We sought settings of the recursive tetrahedron method that keep the filling of a simple cubic tight-binding band within $10^{-4}$ states per cell and spin while the Fermi energy $\mu$ is scanned. Two settings compete for effort: the grid, with $N^3$ band energies, and the depth, the number of times each tetrahedron of the quadratically interpolated band is subdivided.

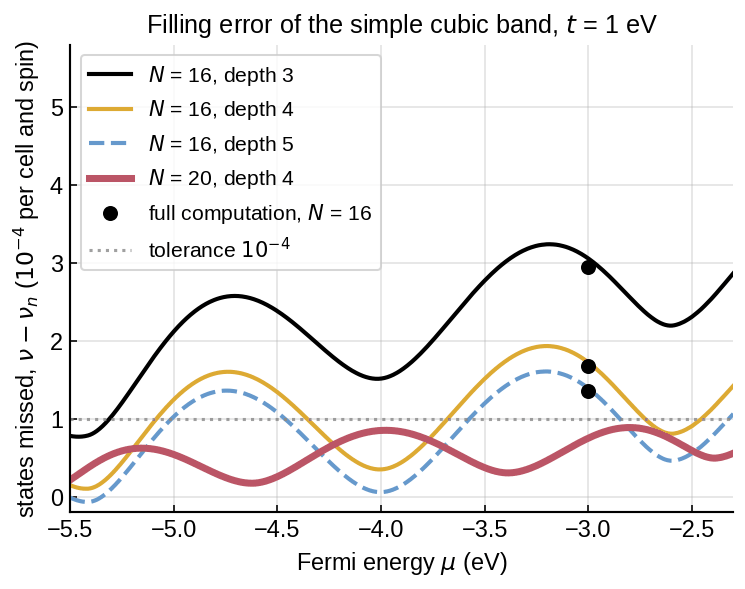

**Figure 1.** Filling error $\nu-\nu_n$ against $\mu$, where $\nu$ is the exact filling and $\nu_n$ the filling at depth $n$; hopping $t=1$ eV. Curves: leading-order error estimate. Dots: full computations for $N=16$ at depths 3, 4 and 5, from top to bottom. Dotted line: tolerance.

Greater depth cannot rescue $N=16$ over the whole window. At the right-hand hump, near $\mu=-3.2$ eV, going from depth 4 to 5 lowers the error from about 1.9 to 1.6, in units of $10^{-4}$. Each level divides the subdivision error by four, so all further levels together gain only a third of that step, about 0.1. The remaining 1.5 comes from the interpolation, whose parabolas each span two grid steps. Shifting them by one step would lower this hump, but would raise another in the present valley near $-4$ eV. For the scan we therefore choose the setting whose curve never touches the dotted line. It needs about twice as many band energies as $N=16$, but only about 0.4 times as many final tetrahedra as $N=16$ at depth 5. Its margin at the highest crest is narrow and rests on the estimate, which lies about 3% above the full computations at $\mu=-3$ eV.

For a single, fixed $\mu$ the choice can reverse. In the middle valley of the yellow curve, the coarser grid is the more accurate of the two at depth 4. With parabolas laid out from the zone centre, as here, valleys occur close to

$$\mu=-4t-2t\cos(4\pi j/N),\qquad j \text{ integer},$$

where the tip of the Fermi surface along a cube axis meets a boundary between parabolas. This rule allows $N$ to be matched to a known Fermi energy before any band is computed.